## The Ochkur and Ochkur–Rudge exchange amplitudes

### Conventions and statement of the result

Atomic units are used, the motion is nonrelativistic and the Hamiltonian contains no spin. An electron of momentum $\mathbf k_i$ and energy $E=k_i^2/2$ strikes a neutral atom, and an electron leaves with momentum $\mathbf k_f$. One atomic electron passes from the orbital $\phi_i$ to an orthogonal orbital $\phi_f$. Both are normalized eigenfunctions of $-\tfrac12\nabla^2+V$, where the Hermitian potential $V$ represents the rest of the atom and tends to $-1/r$. Their ionization energies are $I_i=\kappa_i^2/2$ and $I_f=\kappa_f^2/2$, so energy conservation reads

$$k_i^2+\kappa_f^2=k_f^2+\kappa_i^2. \tag{1}$$

The initial orbital is an $s$ orbital with a tail proportional to $r^{1/\kappa_i-1}e^{-\kappa_i r}$. Order symbols refer to $E\to\infty$ with the orbitals fixed, and $k$ in them stands for either wave number. The momentum transfer, form factor and Fourier transform are

$$\mathbf q=\mathbf k_i-\mathbf k_f,\qquad \varepsilon(\mathbf q)=\langle f|e^{\mathrm i\mathbf q\cdot\mathbf r}|i\rangle,\qquad \tilde\phi(\mathbf p)=\int e^{-\mathrm i\mathbf p\cdot\mathbf r}\phi(\mathbf r)\,d^3r .$$

The incident electron at $\mathbf r$ interacts with the atom through $U=V(\mathbf r)+1/|\mathbf r-\mathbf r'|$. For a scattered wave $f\,e^{\mathrm ik_fr}/r$, the direct Born amplitude is

$$f_B=-\frac1{2\pi}\iint e^{-\mathrm i\mathbf k_f\cdot\mathbf r}\phi_f^*(\mathbf r')\,U\,e^{\mathrm i\mathbf k_i\cdot\mathbf r}\phi_i(\mathbf r')\,d^3r\,d^3r'=-\frac{2\varepsilon}{q^2}. \tag{2}$$

Here $V$ drops out by orthogonality, and the integral of the repulsion over $\mathbf r$ gives $4\pi e^{\mathrm i\mathbf q\cdot\mathbf r'}/q^2$. The Born–Oppenheimer exchange amplitude is the same matrix element with the electrons interchanged in the final state:

$$g=-\frac1{2\pi}\iint e^{-\mathrm i\mathbf k_f\cdot\mathbf r'}\phi_f^*(\mathbf r)\,U\,e^{\mathrm i\mathbf k_i\cdot\mathbf r}\phi_i(\mathbf r')\,d^3r\,d^3r'. \tag{3}$$

We shall show that $g$ differs by $O(k^{-3})$ from each of the Ochkur and Ochkur–Rudge amplitudes,

$$g_O=-\frac{2\varepsilon}{k_i^2}=\frac{q^2}{k_i^2}f_B,\qquad g_{OR}=-\frac{2\varepsilon}{(k_f-\mathrm i\kappa_i)^2}=\frac{q^2}{\left(k_f-\mathrm i\sqrt{2I_i}\right)^2}f_B. \tag{4}$$

Write $g=g_{ee}+g_c$, where $g_{ee}$ contains the repulsion and $g_c$ contains $V$. The double integral in $g_c$ factorizes. The Schrödinger equation for $\phi_f$ gives $\int\phi_f^*Ve^{\mathrm i\mathbf k_i\cdot\mathbf r}d^3r=-\tfrac12(k_i^2+\kappa_f^2)\tilde\phi_f^*(\mathbf k_i)$, and therefore

$$g_c=\frac{k_i^2+\kappa_f^2}{4\pi}\,\tilde\phi_f^*(\mathbf k_i)\,\tilde\phi_i(\mathbf k_f). \tag{5}$$

### First derivation: expansion in momentum space

Hold $q$ fixed, and let both transforms be bounded by a constant times $(1+p)^{-3}$. Equation (5) then gives $g_c=O(k^{-4})$.

In $g_{ee}$ insert

$$\frac1{|\mathbf r-\mathbf r'|}=\int\frac{d^3K}{(2\pi)^3}\,\frac{4\pi}{K^2}\,e^{\mathrm i\mathbf K\cdot(\mathbf r'-\mathbf r)} .$$

The integrals over $\mathbf r$ and $\mathbf r'$ yield $\tilde\phi_f^*(\mathbf k_i-\mathbf K)$ and $\tilde\phi_i(\mathbf k_f-\mathbf K)$. In terms of $\mathbf p=\mathbf k_f-\mathbf K$, the momentum of the bound electron before the collision,

$$g_{ee}=-2\int\frac{d^3p}{(2\pi)^3}\,\frac{\tilde\phi_f^*(\mathbf p+\mathbf q)\,\tilde\phi_i(\mathbf p)}{|\mathbf k_f-\mathbf p|^2}. \tag{6}$$

The numerator does not depend on the energy and falls as $p^{-6}$ or faster. Divide the integral at $p=k_f/2$.

In the outer region put $\mathbf p=k_f\mathbf x$. The contribution is bounded by a constant times

$$k_f^{-5}\int_{x>1/2}\frac{d^3x}{x^6\,|\hat{\mathbf k}_f-\mathbf x|^2}.$$

An inverse-square singularity is integrable in three dimensions, so this region, which contains the zero of the denominator, contributes $O(k^{-5})$.

In the inner region Taylor's theorem gives

$$\frac1{|\mathbf k_f-\mathbf p|^2}=\frac1{k_f^2}+\frac{2\,\hat{\mathbf k}_f\cdot\mathbf p}{k_f^3}+O\!\left(\frac{p^2}{k_f^4}\right).$$

The second moment of the numerator converges, so the last term contributes $O(k^{-4})$. Extending the integrals of the first two terms to all $\mathbf p$ changes them by $O(k^{-5})$. Parseval's theorem turns the extended integrals into matrix elements:

$$\int\frac{d^3p}{(2\pi)^3}\,\tilde\phi_f^*(\mathbf p+\mathbf q)\,\tilde\phi_i(\mathbf p)=\varepsilon,$$

$$\int\frac{d^3p}{(2\pi)^3}\,\tilde\phi_f^*(\mathbf p+\mathbf q)\,(\hat{\mathbf k}_f\cdot\mathbf p)\,\tilde\phi_i(\mathbf p)=\langle f|e^{\mathrm i\mathbf q\cdot\mathbf r}(-\mathrm i\hat{\mathbf k}_f\cdot\nabla)|i\rangle\equiv M.$$

Collecting the terms,

$$g=-\frac{2\varepsilon}{k_f^2}-\frac{4M}{k_f^3}+O(k^{-4}). \tag{7}$$

By (1), $k_f^{-2}-k_i^{-2}=O(k^{-4})$. The first term of (7) may thus be replaced by $g_O$, which proves the Ochkur form.

The first term of (7) results from freezing the denominator of (6) at $\mathbf p=0$. Freezing it at any other constant vector $\mathbf p_0$, real or complex, gives $-2\varepsilon/(\mathbf k_f-\mathbf p_0)^2$, where the square is taken without complex conjugation. This differs from the first term by $O(k^{-3})$.

To choose $\mathbf p_0$, note that the transform of the initial orbital,

$$\tilde\phi_i(p)=\frac{4\pi}{p}\int_0^\infty r\,\phi_i(r)\sin pr\,dr,$$

is analytic for $|\operatorname{Im}p|<\kappa_i$, and the tail makes it singular at $p=\pm\mathrm i\kappa_i$. The upper value is the radial momentum of the tail, since it turns $e^{\mathrm ipr}$ into $e^{-\kappa_ir}$. We choose this momentum, directed along the outgoing electron: $\mathbf p_0=\mathrm i\kappa_i\hat{\mathbf k}_f$. The denominator becomes $(k_f-\mathrm i\kappa_i)^2$, and the amplitude becomes $g_{OR}$. Its expansion,

$$g_{OR}=-\frac{2\varepsilon}{k_f^2}-\frac{4\mathrm i\kappa_i\varepsilon}{k_f^3}+O(k^{-4}), \tag{8}$$

agrees with (7) up to $O(k^{-3})$, as stated.

### Second derivation: Poisson's equation and an energy bound

This route stays in coordinate space. Let the orbitals and their derivatives through third order be absolutely integrable, and let the first derivatives be square integrable. Let the moduli of the orbitals and of their first and second derivatives, regarded as charge densities, have finite Coulomb self-energy.

Define two complex charge densities and a Coulomb product,

$$\rho_i=e^{-\mathrm i\mathbf k_f\cdot\mathbf r}\phi_i,\qquad \rho_f=e^{-\mathrm i\mathbf k_i\cdot\mathbf r}\phi_f,\qquad C[a,b]=\iint\frac{a^*(\mathbf r)\,b(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Then $g_{ee}=-C[\rho_f,\rho_i]/2\pi$ and $\int\rho_f^*\rho_i\,d^3r=\varepsilon$. The transforms in (5) are the total charges of $\rho_f$ and $\rho_i$. Three integrations by parts along the respective wave vector show that each is $O(k^{-3})$, so $g_c=O(k^{-4})$.

**An identity.** Take the $z$ axis along $\mathbf k_f$. Differentiating $\rho_i$ twice shows that, for any constant $D$,

$$D\rho_i=-\nabla^2\rho_i+s_D,\qquad s_D=e^{-\mathrm ik_fz}\left[\nabla^2\phi_i-2\mathrm ik_f\,\partial_z\phi_i+(D-k_f^2)\phi_i\right]. \tag{9}$$

By Poisson's equation, the potential of the charge density $-\nabla^2\rho_i$ is $4\pi\rho_i$. Hence $C[\rho_f,-\nabla^2\rho_i]=4\pi\varepsilon$, and the Coulomb product of $\rho_f$ with (9) gives

$$g_{ee}=-\frac{2\varepsilon}{D}-\frac{C[\rho_f,s_D]}{2\pi D}. \tag{10}$$

**A bound on the last term.** If $W$ is the potential of a density $b$, then $C[b,b]=\int|\nabla W|^2d^3r/4\pi$ is positive. Thus $\|b\|=C[b,b]^{1/2}$ is a norm, and the Cauchy–Schwarz inequality gives $|C[a,b]|\le\|a\|\,\|b\|$.

Two properties of this norm are needed. Since the Coulomb kernel is positive, $\|b\|\le\|\,|b|\,\|$. Next, if $W'$ is the potential of $\partial_zb$, an integration by parts gives

$$\|\partial_zb\|^2=-\int b^*\,\partial_zW'\,d^3r\le\left(4\pi\int|b|^2d^3r\right)^{1/2}\|\partial_zb\|,$$

so that $\|\partial_zb\|\le(4\pi\int|b|^2d^3r)^{1/2}$. Apply both properties to the identity

$$e^{-\mathrm ikz}u=\frac{\mathrm i}{k}\left[\partial_z\!\left(e^{-\mathrm ikz}u\right)-e^{-\mathrm ikz}\,\partial_zu\right],$$

in which $u$ is an orbital or one of its first derivatives. The result is

$$\left\|e^{-\mathrm ikz}u\right\|\le\frac1k\left[\left(4\pi\int|u|^2d^3r\right)^{1/2}+\big\|\,|\nabla u|\,\big\|\right]. \tag{11}$$

The right side does not depend on the direction of the wave vector, so $\|\rho_f\|=O(k^{-1})$.

Now let $D-k_f^2=O(k)$. The first term of $s_D$ has a norm no greater than that of $|\nabla^2\phi_i|$. Each of the other two is a coefficient of order $k$ times a density whose norm is $O(k^{-1})$ by (11). Therefore $\|s_D\|=O(1)$, and (10) gives

$$g=-\frac{2\varepsilon}{D}+O(k^{-3}), \tag{12}$$

with a bound independent of the scattering angle.

**The two choices of $D$.** By (1), $D=k_i^2$ meets the condition on $D$. This proves the Ochkur form.

For the Rudge form, require that the residual density $s_D$ vanish relative to $\rho_i$ far out along the path of the outgoing electron, the positive $z$ axis. There the tail of the orbital gives $\partial_z\phi_i/\phi_i\to-\kappa_i$ and $\nabla^2\phi_i/\phi_i\to\kappa_i^2$. Hence

$$\frac{s_D}{\rho_i}\to\kappa_i^2+2\mathrm i\kappa_ik_f+D-k_f^2=D-(k_f-\mathrm i\kappa_i)^2 .$$

The requirement fixes $D=(k_f-\mathrm i\kappa_i)^2$. This value also meets the condition on $D$, and (12) becomes the Ochkur–Rudge form.

### The spin-forbidden cross section

Consider the excitation $3s^2\,{}^1S\to3s3p\,{}^3P$ of a free magnesium atom. Label the projectile 0 and the valence electrons 1 and 2. We take the amplitudes of the two valence electrons to add, the inactive one keeping its orbital and acting through $V$. The initial and final spatial functions are

$$\phi_i(1)\phi_i(2),\qquad \frac{\phi_f(1)\phi_i(2)-\phi_i(1)\phi_f(2)}{\sqrt2}.$$

Antisymmetry gives a collision with electron $j$ the amplitude $f_B-gP_{0j}$, where $P_{0j}=\tfrac12+2\,\mathbf s_0\cdot\mathbf s_j$ exchanges the spins. The two electrons enter with weights $\pm1/\sqrt2$. The direct terms cancel, leaving

$$-\frac{g}{\sqrt2}(P_{01}-P_{02})=-\sqrt2\,g\;\mathbf s_0\cdot(\mathbf s_1-\mathbf s_2).$$

This operator is odd under interchange of spins 1 and 2, so it turns the singlet into a triplet. In the singlet $(\mathbf s_1-\mathbf s_2)^2=3$. Averaging the squared amplitude over the projectile spin and summing over final spins gives $2|g|^2\cdot\tfrac14\cdot3$. The differential cross section is therefore $\tfrac32(k_f/k_i)\sum_m|g_m|^2$, where $m$ labels the $3p$ sublevels.

Insert $g_m=-2\varepsilon_m/D$ and put $S(q)=\sum_m|\varepsilon_m|^2$. The element of solid angle is $2\pi q\,dq/(k_ik_f)$, so

$$\sigma=\frac{12\pi}{k_i^2|D|^2}\int_{q_-}^{q_+}S(q)\,q\,dq,\qquad q_\pm=k_i\pm k_f. \tag{13}$$

The initial term has statistical weight 1, and the collision strength is defined as $\Omega=k_i^2\sigma/\pi$. At high energy $q_-\to0$, $q_+\to\infty$ and $|D|/2E\to1$ for either choice of $D$. If $J=\int_0^\infty S\,q\,dq$ is finite,

$$\sigma\simeq\frac{3\pi J}{2E^3},\qquad \Omega\simeq\frac{3J}{E^2}. \tag{14}$$

For the Rudge choice, (1) gives $|D|=k_f^2+\kappa_i^2=k_i^2+\kappa_f^2$. This modulus is unchanged when initial and final labels are interchanged, so the rule gives a transition and its reverse the same $|g_{OR}|$, as detailed balance requires for the pure exchange cross section (13). Ochkur's $k_i^2$ changes into $k_f^2$ under that interchange. The two cross sections are related by

$$\frac{\sigma_{OR}}{\sigma_O}=\left(\frac{E}{E+I_f}\right)^2 .$$

**A model atom.** Represent the $3s$ and $3p$ orbitals by the nodeless radial functions

$$R=Nr^{n-1}e^{-\kappa r},\qquad n=\frac1\kappa,\qquad N^2=\frac{(2\kappa)^{2n+1}}{\Gamma(2n+1)}.$$

They are eigenfunctions in the potential $V=-1/r+[n(n-1)-l(l+1)]/2r^2$, with one value of $n$ for $l=0$ and another for $l=1$. Assume $\kappa_i$ = 0.75 and $\kappa_f$ = 0.6, so that $n_i=4/3$ and $n_f=5/3$. The model then has $I_i$ = 7.65 eV, $I_f$ = 4.90 eV and an excitation energy of 2.76 eV. At the origin the $j$th derivatives of the orbitals grow no faster than $r^{n-1-j}$. With $n>1$ this meets the regularity premises of both derivations.

Quantize along $\mathbf q$, so that $\varepsilon_{\pm1}=0$. With $a=\kappa_i+\kappa_f$, $n_i+n_f=3$ and the spherical Bessel function $j_1$,

$$\varepsilon_0=\mathrm i\sqrt3\,N_iN_f\int_0^\infty r^3e^{-ar}j_1(qr)\,dr=\frac{8\sqrt3\,\mathrm i\,N_iN_f\,aq}{(a^2+q^2)^3}.$$

The integral in (13) is elementary:

$$\int_{q_-}^{q_+}S\,q\,dq=J\,[h(t_-)-h(t_+)],\qquad J=\frac{24N_i^2N_f^2}{5a^6},$$

where $h(t)=5t^4-4t^5$ and $t_\pm=a^2/(a^2+q_\pm^2)$. The model has $J$ = 0.208 in atomic units. By (14), $E^3\sigma$ tends to 5.53 × 10⁻¹³ cm² eV³ and $E^2\Omega$ tends to 462 eV². Equation (13) gives the following values for the model.

| $E$ (eV) | $\sigma_O$ (cm²) | $\sigma_{OR}$ (cm²) | $\Omega_{OR}$ | $E^2\Omega_{OR}/3J$ |
|---|---|---|---|---|
| 10 | 4.96 × 10⁻¹⁶ | 2.23 × 10⁻¹⁶ | 1.87 | 0.404 |
| 30 | 2.04 × 10⁻¹⁷ | 1.51 × 10⁻¹⁷ | 0.378 | 0.736 |
| 100 | 5.53 × 10⁻¹⁹ | 5.03 × 10⁻¹⁹ | 0.0420 | 0.909 |
| 1000 | 5.53 × 10⁻²² | 5.48 × 10⁻²² | 4.57 × 10⁻⁴ | 0.990 |

### What each route assumes

**Both routes** start from (3). They assume first order in the interaction, plane waves for the free electron, and orthogonal orbitals of one Hamiltonian. Both are statements about the limit $E\to\infty$ with the orbitals fixed.

**The momentum route** assumes that the transforms fall as $p^{-3}$ or faster and that $q$ stays fixed. The fixed $q$ makes the numerator of (6) independent of energy. The decay controls the core term, the outer region and the Taylor remainder. This route delivers the next coefficient, $M$, as well as the leading term.

**The Poisson route** assumes integrable derivatives through third order, square-integrable first derivatives and finite self-energies. These premises imply the $p^{-3}$ decay used in the first route. No condition is placed on $q$. The result is a bound on the absolute error that holds at all angles, without a value for the next coefficient.

**The Rudge denominator** needs the exponential tail of $\phi_i$ and one added choice in each route. In the first it is the point $\mathbf p_0=\mathrm i\kappa_i\hat{\mathbf k}_f$, and in the second it is the vanishing of $s_D/\rho_i$ along the outgoing direction. The high-energy limit does not force this choice, since (12) holds for every $D=k_f^2+O(k)$. Comparison of (7) and (8) shows that the choice replaces $M$ by $\mathrm i\kappa_i\varepsilon$. In the model, for the $3p$ orbital directed along $\mathbf k_f$ and $q\to0$, the form factor vanishes while

$$M\to-\frac{\mathrm i}{\sqrt3}\int_0^\infty R_f\,\frac{dR_i}{dr}\,r^2\,dr,$$

whose modulus is 0.320. The Rudge form thus keeps the leading term and has the same modulus for a transition and its reverse, but it does not reproduce the $k^{-3}$ term of $g$.

**The laws $\sigma\propto E^{-3}$ and $\Omega\propto E^{-2}$** assume in addition a spin-free Hamiltonian, pure singlet and triplet terms with additive one-electron amplitudes, a finite $J$, and the use of the reduced amplitude over the whole range of $q$.

The model cross sections $\sigma_O$ and $\sigma_{OR}$ are compared with the $E^{-3}$ law in the figure, where each is calculated from (13) with $\kappa_i$ = 0.75 and $\kappa_f$ = 0.6 and divided by the limit $3\pi J/2E^3$ of (14). Both ratios rise from threshold toward 1, but the Ochkur–Rudge ratio does so more slowly because of the factor $[E/(E+I_f)]^2$. At 10 eV it is only 0.404, while the Ochkur ratio has already reached 0.896.

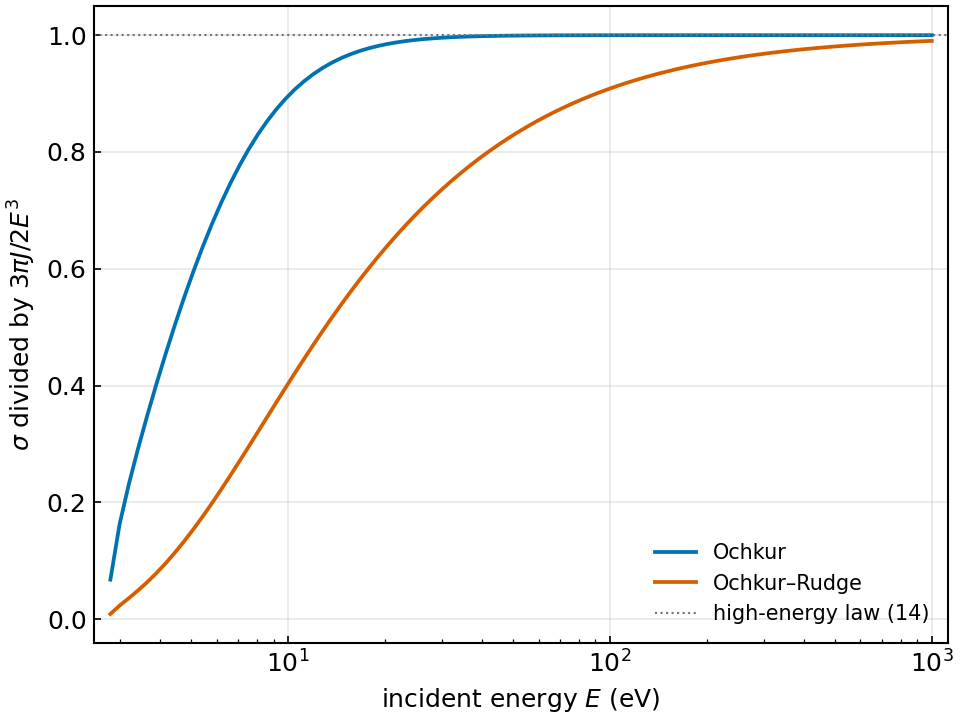

